Appendix. Limits and scaling of the Mulliken, Wolfsberg–Helmholz and Cusachs approximations

A1. The two-orbital problem

One electron of mass m moves under H = T + V, where T = −(ħ²/2m)∇² and V is a local potential that vanishes at infinity. The basis consists of two real normalized orbitals a and b on centres A and B, a distance R apart. Matrix elements are written H_ab = ⟨a|H|b⟩, and likewise for T and V. The overlap is S = ⟨a|b⟩, with |S| < 1. All energies are orbital energies, with no repulsion between nuclei or electrons added. Define

α = (H_aa + H_bb)/2,  Δ = (H_aa − H_bb)/2,  β = H_ab − Sα.  (1)

With ε = E − α, the secular equation is (1 − S²)ε² + 2βSε − β² − Δ² = 0, and its roots are

E = α + [−βS ± √(β² + (1 − S²)Δ²)]/(1 − S²).  (2)

For Δ = 0 the eigenfunctions are proportional to a + b and a − b. Their energies and the gap G between them are

E₊ = α + β/(1 + S),  E₋ = α − β/(1 − S),  G = 2|β|/(1 − S²).  (3)

Both levels coincide with α when β = 0, whatever the size of H_ab, so β is the measure of bonding. Adding a constant c to H changes α by c and H_ab by cS, and leaves β unchanged.

A2. The three formulas

The Mulliken approximation replaces the overlap density by the mean of the two orbital densities, scaled to the same integral:

ab ≈ (S/2)(a² + b²).  (4)

For a function of position f it gives f_ab ≈ S(f_aa + f_bb)/2. The discarded density ab − (S/2)(a² + b²) integrates to zero. For two identical s orbitals it is also even under inversion through the midpoint, so it has no dipole moment. For such a pair the rule therefore holds as an equality when f is constant or linear in position.

The operator T is not a function of position, and (4) says nothing about T_ab. If the rule is nevertheless imposed on all of H, the result is H_ab = Sα and β = 0. By (3), identical orbitals then give no bonding at any overlap.

The Wolfsberg–Helmholz formula inserts a constant K:

H_ab = KSα,  β_W = (K − 1)Sα.  (5)

The Mulliken rule for all of H is the case K = 1. For α < 0 and S > 0, the combination a + b is bonding when K > 1. After a shift of the energy zero by c, the same β requires K − 1 to be multiplied by α/(α + c). A value of K thus belongs to a stated zero, here that of V at infinity.

Now apply (4) to the potential alone, so that V_ab = S(V_aa + V_bb)/2. Write T₀ = (T_aa + T_bb)/2 and t = T_ab/T₀. The potential cancels from β, which leaves

β_T = T_ab − ST₀ = −T₀(S − t).  (6)

Two further premises turn this into a formula in S and α.

(i) The diagonal elements obey the Coulomb virial relation, V_aa = 2H_aa and V_bb = 2H_bb, so that T₀ = −α.

(ii) The kinetic element is T_ab = S|S|T₀, that is, t = S|S|. The modulus makes T_ab change sign when either orbital does.

Then V_ab = 2Sα and T_ab = −S|S|α, and their sum is the Cusachs formula

H_ab = S(2 − |S|)(H_aa + H_bb)/2,  K_C = 2 − |S|.  (7)

Keeping (4) for V and premise (i), but using the integral for T_ab in place of (ii), gives

K_T = 2 − t/S.  (8)

The difference between K_C and K_T isolates the error of premise (ii). The error of (4) is a separate quantity, derived in Section A6.

From here on 0 < S < 1 and 1 < K < 2. In terms of the reduced coupling γ = −β/T₀, and with premise (i), the three formulas read

γ_W = (K − 1)S,  γ_C = S(1 − S),  γ_T = S − t.  (9)

A3. Dimensional analysis and the integrals

Let b be a translated copy of a, with a single inverse length ζ, and put x = ζr. Three functions are considered: the 1s function, the nodeless Slater 2s function (2sN) and the hydrogenic 2s function (2sH), which has a node at x = 1.

1s:  a = (ζ³/π)^(1/2) e^(−x)
2sN:  a = [ζ³/(3π)]^(1/2) x e^(−x)
2sH:  a = (ζ³/π)^(1/2) (1 − x) e^(−x)

The quantities ħ, m, ζ and R form one dimensionless group and one independent energy,

p = ζR,  E_ζ = ħ²ζ²/(2m).

Hence S and t are functions of p. In the order 1s, 2sN, 2sH, the diagonal kinetic energy is T₀ = E_ζ, E_ζ/3, E_ζ, and the mean inverse radius is ⟨1/r⟩ = ζ, ζ/2, ζ/2.

A Coulomb centre with potential −Zħ²/(ma₀r), where a₀ is the Bohr radius, adds a second group, Z/(ζa₀). On an isolated centre the kinetic energy scales as ζ² and the potential energy as ζ. An energy stationary in ζ therefore has ⟨V⟩ = −2⟨T⟩, which fixes

Z/(ζa₀) = 1, 2/3, 2  for 1s, 2sN, 2sH.

With these charges, premise (i) is met by taking the diagonal elements from the isolated centres. The 1s and 2sH functions are then also eigenfunctions of their centres, with energy −T₀. Every K is a function of p, and every energy is E_ζ times a function of p. At fixed p, doubling ζ halves all distances and multiplies all energies by 4.

The overlaps follow in the coordinates μ = (r_A + r_B)/R ≥ 1 and ν = (r_A − r_B)/R, with −1 ≤ ν ≤ 1. After the azimuthal integration the volume element is (πR³/4)(μ² − ν²) dμ dν. Each integrand is a polynomial times e^(−pμ), and the results are

1s:  S = e^(−p)(1 + p + p²/3)
2sN:  S = e^(−p)(1 + p + 4p²/9 + p³/9 + p⁴/45)
2sH:  S = e^(−p)(1 + p + p²/3 + p⁴/15).  (10)

Each falls monotonically from 1 to 0 as p grows.

The kinetic integrals follow from the overlaps. Let ⟨…⟩ now denote an average over the spherical distribution of wave vectors k in the orbital a. A translation multiplies each Fourier component by a phase, whose angular average is sin(kR)/(kR). Therefore

S = ⟨sin(kR)/(kR)⟩,  T_ab = (ħ²/2m)⟨k² sin(kR)/(kR)⟩.  (11)

The factor k² is produced by the negative Laplacian with respect to R, so

T_ab = −E_ζ (1/p) d²(pS)/dp².  (12)

Applied to (10), this gives

1s:  t = e^(−p)(1 + p − p²/3)
2sN:  t = e^(−p)(1 + p + p³/3 − p⁴/15)
2sH:  t = e^(−p)(1 + p − 5p²/3 + 2p³/3 − p⁴/15).  (13)

In atomic units the first line is T_ab = (ζ²/2)e^(−p)(1 + p − p²/3). Inserted in (8), it gives for the 1s pair

K_T = (1 + p + p²)/(1 + p + p²/3),

which runs from 1 to 3, while K_C runs from 1 to 2.

A4. Regimes of S, K and Δ

Overlap. Equations (3) and (9) give the gaps

G_W = 2(K − 1)T₀S/(1 − S²),  G_C = 2T₀S/(1 + S).  (14)

For small S both are linear in the overlap, with different first corrections:

G_W = 2(K − 1)T₀S(1 + S² + …),  G_C = 2T₀S(1 − S + …).

For S near 1, put η = 1 − S. Then

G_W = [(K − 1)T₀/η](1 − η/2 + …),  G_C = T₀(1 − η/2 + …).

A constant K makes the gap diverge, because β_W stays finite while the norm of a − b goes to zero. The factor 1 − S in γ_C cancels this divergence.

Three crossovers lie between the limits. First, G_W/G_C = (K − 1)/(1 − S), so the two formulas agree at S = 2 − K, and the constant K gives the larger gap above that overlap. Second, the Cusachs lowering of the bonding level is

α − E₊ = T₀S(1 − S)/(1 + S).

Its derivative vanishes when S² + 2S − 1 = 0, so it has a maximum of (3 − 2√2)T₀ at S = √2 − 1. The Wolfsberg–Helmholz lowering, (K − 1)T₀S/(1 + S), rises monotonically. Third, the antibonding levels are

E₋ = −T₀(1 − KS)/(1 − S)  (Wolfsberg–Helmholz),
E₋ = −T₀(1 − S)  (Cusachs).  (15)

The first rises above the zero of energy at S = 1/K, while the second is negative for all S < 1.

The factor K. At fixed S and α, the element H_ab is proportional to K and β is proportional to K − 1. Relative errors are therefore related by

δβ/β = [K/(K − 1)] δH_ab/H_ab.  (16)

The amplification tends to 2 as K approaches 2 and diverges as 1/(K − 1) when K approaches 1.

Detuning. Let Δ vary at fixed S, α and β, and define Δ* = |β|/√(1 − S²). Equation (2) gives

G = 2√(Δ*² + Δ²)/√(1 − S²).

The two regimes are

|Δ| ≪ Δ*:  G = [2|β|/(1 − S²)][1 + Δ²/(2Δ*²) + …],
|Δ| ≫ Δ*:  G = [2|Δ|/√(1 − S²)][1 + Δ*²/(2Δ²) + …].

Below the crossover Δ* the gap is proportional to β, and above it β enters the gap in second order. For K = 1 the crossover shrinks to zero, and the levels lie symmetrically about α, at α ± |Δ|/√(1 − S²). The remaining sections take Δ = 0.

A5. Regimes of p

Small p. If ⟨k⁴⟩ is finite, expanding (11) gives, to order R²,

S ≈ 1 − ⟨k²⟩R²/6,  t ≈ 1 − ⟨k⁴⟩R²/(6⟨k²⟩).

Eliminating R leaves one shape parameter:

t ≈ 1 − κ(1 − S),  κ = ⟨k⁴⟩/⟨k²⟩².  (17)

Premise (ii) gives t ≈ 1 − 2(1 − S), so it has the right slope at S = 1 precisely when κ = 2. The moments are ⟨k²⟩ = ∫|∇a|² d³r and ⟨k⁴⟩ = ∫(∇²a)² d³r, and they give κ = 5, 9 and 13 for 1s, 2sN and 2sH. The expansions of (10) and (13) are

1s:  K_T − 1 = 2p²/3 − 2p³/3 + …,  K_C − 1 = p²/6 + O(p⁴)
2sN:  K_T − 1 = 4p²/9 − 2p³/3 + …,  K_C − 1 = p²/18 + O(p⁴)
2sH:  K_T − 1 = 2p² − 8p³/3 + …,  K_C − 1 = p²/6 + O(p⁴).

The Cusachs formula thus has the same power of p as K_T − 1, with a coefficient too small by the factor κ − 1 = 4, 8 or 12. As R → 0 the gap obtained from γ_T tends to (κ − 1)T₀, the Cusachs gap tends to T₀, and the Wolfsberg–Helmholz gap diverges as 1/R². The cubic term of K_T − 1 equals the quadratic term in magnitude at p = 1, 2/3 and 3/4, and these values are taken as the ends of the small-p regime.

Large p. The overlap behaves as p^n e^(−p), with n = 2 for 1s and n = 4 for both 2s functions. Equation (12) then gives

T_ab/S = −E_ζ[1 − 2(n + 1)/p + O(1/p²)].  (18)

The kinetic element becomes negative and is of first order in S, whereas premise (ii) makes it positive and of second order. From (8),

1s:  K_T = 3 − 6/p + …
2sN:  K_T = 5 − 30/p + …
2sH:  K_T = 3 − 10/p + ….

These limits are approached as a power of p, while K_C approaches 2 exponentially. The ratio γ_T/γ_C tends to 2, 4 and 2. The crossover into this regime is the sign change of t, at which K_T = 2. For the 1s pair it lies at p = (3 + √21)/2.

Crossovers. The table gives the roots of the conditions found so far, for an assumed constant K = 1.75. Its first row is the point at which t/S², starting from 1 at p = 0, first falls to 9/10.

Condition | p for 1s | p for 2sN | p for 2sH
t/S² = 9/10 | 0.657 | 3.44 | 0.283
S = 1/K | 2.06 | 3.36 | 3.41
S = √2 − 1 | 2.69 | 4.25 | 4.70
S = 2 − K | 3.56 | 5.42 | 6.11
t = 0 | 3.79 | 5.57 | 6.62

The overlaps at the points of the first row are 0.934, 0.555 and 0.987. By this criterion, premise (ii) has its widest range for the nodeless 2s function. Since that function has a larger κ than 1s, the slope at S = 1 does not determine the range.

A6. The remainder of the Mulliken step

To test (4), take H = T + V_A + V_B with the two Coulomb centres of Section A3, and let the orbitals be 1s or 2sH. Write H = (T + V_A) + (T + V_B) − T and use the eigenvalue equation of each centre. This gives

H_ab = −T₀(2S + t),  H_aa = −T₀(1 + w),  (19)

where w = −⟨a|V_B|a⟩/T₀. The shell theorem, applied to the spherical density a², yields

1s:  w = (2/p)[1 − e^(−2p)(1 + p)]
2sH:  w = (4/p)[1 − e^(−2p)(1 + 3p/2 + p² + p³)].

The term w is what premise (i) omits from the diagonal element. It tends to 2 at p = 0 and decays as 2/p or 4/p. With all integrals retained, the reduced coupling in this basis is

γ_F = S + t − Sw,  γ_F − γ_T = 2t − Sw.  (20)

Equation (6) does not use premise (i), so 2t − Sw is the error of the Mulliken step by itself.

At small p the expansions are

1s:  2t − Sw = −4p⁴/45 + …,  γ_T = 2p²/3 + …
2sH:  2t − Sw = −4p²/3 + …,  γ_T = 2p² + ….

For 1s the remainder relative to γ_T vanishes as −2p²/15, and its magnitude reaches 1/10 at p = 0.969. For 2sH the relative remainder tends to −2/3. A large overlap therefore does not ensure that (4) gives β with a small relative error.

At large p, equations (18) and (20) give

γ_F/S = 4/p + …  (1s),  γ_F/S = 6/p + …  (2sH).

The remainder cancels the leading term of γ_T. All three formulas in (9) have γ/S tending to a positive constant, so each exceeds γ_F by a factor that grows linearly with p.

For the 1s pair, γ_C is a quarter of γ_F in the small-p limit and exceeds it at large p. The two are equal at p = 2.14, where S = 0.548. There γ_T is 1.45 times γ_F, so the agreement results from a cancellation between the errors of (4) and of premise (ii).

The comparison of the three formulas (9) with the full coupling (20) is plotted against p for the 1s pair, with the assumed K = 1.75 in γ_W. At small p only γ_T follows γ_F, while γ_C is too small and γ_W tends to K − 1 instead of zero. The Cusachs curve crosses γ_F at p = 2.14, and beyond that point all three formulas overestimate the coupling.

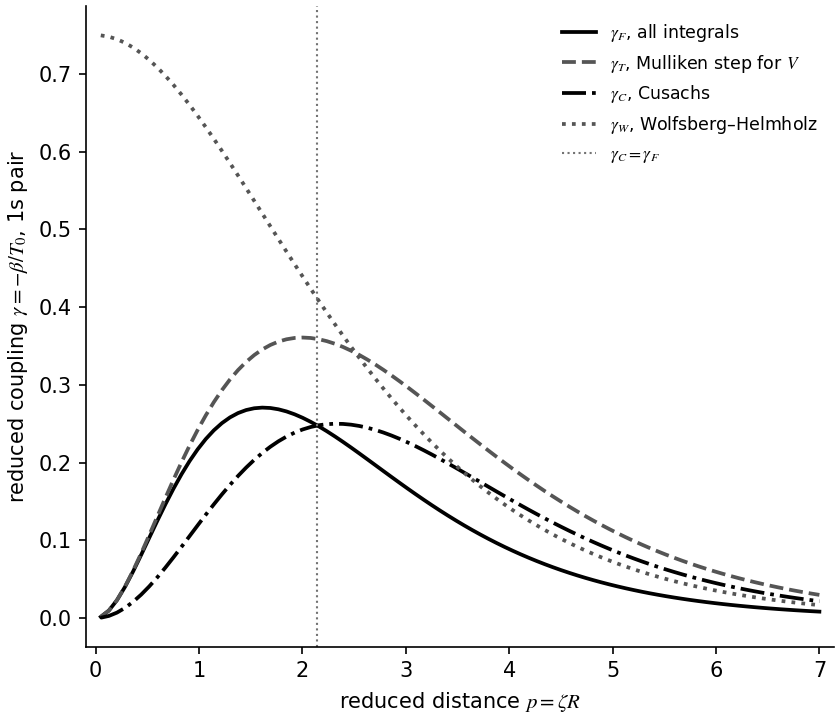

A7. A model of Li₂ at large 2s overlap

The model has one 2s orbital on each atom, with an assumed exponent ζ = 0.65/a₀ and an assumed distance R = 2.7 Å. The cores are represented by the point charges Z of Section A3, and K keeps its assumed value 1.75. All results below belong to this model. Its scales are p = 3.32 and E_ζ = 5.75 eV. The gap G_T is (3) evaluated with β_T.

Quantity | 2sN | 2sH
Z | 0.433 | 1.30
T₀ = −α (eV) | 1.92 | 5.75
S | 0.579 | 0.582
t | 0.305 | 0.0812
T_ab (eV) | 0.585 | 0.467
t/S² | 0.912 | 0.240
K_C | 1.42 | 1.42
K_T | 1.47 | 1.86
β_W (eV) | −0.831 | −2.51
β_C (eV) | −0.467 | −1.40
β_T (eV) | −0.524 | −2.88
G_W (eV) | 2.50 | 7.59
G_C (eV) | 1.40 | 4.23
G_T (eV) | 1.57 | 8.71
Δ* from β_C (eV) | 0.573 | 1.72

Position among the crossovers. The value of p lies above the end of the small-p regime and below the sign change of t, which occurs at R = 4.53 Å for 2sN and 5.39 Å for 2sH. The table therefore uses the closed forms (10) and (13).

Both overlaps exceed 2 − K, √2 − 1 and 1/K, so the model is on the large-overlap side of all three crossovers of Section A4. For 2sN the constant K gives a gap 1.78 times the Cusachs gap, and the two would agree at R = 4.41 Å. By (15), the antibonding level for this function is at +0.057 eV with the constant K and at −0.81 eV with the Cusachs formula.

Error of premise (ii). For 2sN, S² exceeds t by 9.7 percent. The Cusachs |H_ab| is then 3.5 percent below the value given by K_T. The amplification (16), here 3.12, turns this into a deficit of 11 percent in |β|.

For 2sH, S² is 4.17 times t, and β_C is 0.485 of β_T. For this function the assumed constant K lies closer to K_T than K_C does, the reverse of the order for 2sN.

The two 2s overlaps differ by less than one percent, yet the values of t differ by a factor of 3.76. A factor of 3 comes from T₀ and the remaining 1.25 from T_ab. A 1s pair with the same overlap as the 2sN pair has p = 2.03 and t/S² = 0.650. No function of S alone can therefore give t for all three orbital shapes.

Error of the Mulliken step. For 2sH between the two bare Coulomb centres of Section A6, w = 1.12 and the remainder is 2t − Sw = −0.490, against γ_T = 0.501. The remainder cancels more than nine tenths of γ_T and leaves β = −0.061 eV, and γ_F has a zero at the nearby value p = 3.25. In this potential the error of (4) is larger in magnitude than that of premise (ii), and opposite in sign.

The entries β_T and G_T thus rest on the two-orbital basis and on (4) for the potential. The entry K_T adds premise (i), and the Cusachs entries add premise (ii). The Wolfsberg–Helmholz entries rest on the same basis, on α = −T₀ and on the assumed K.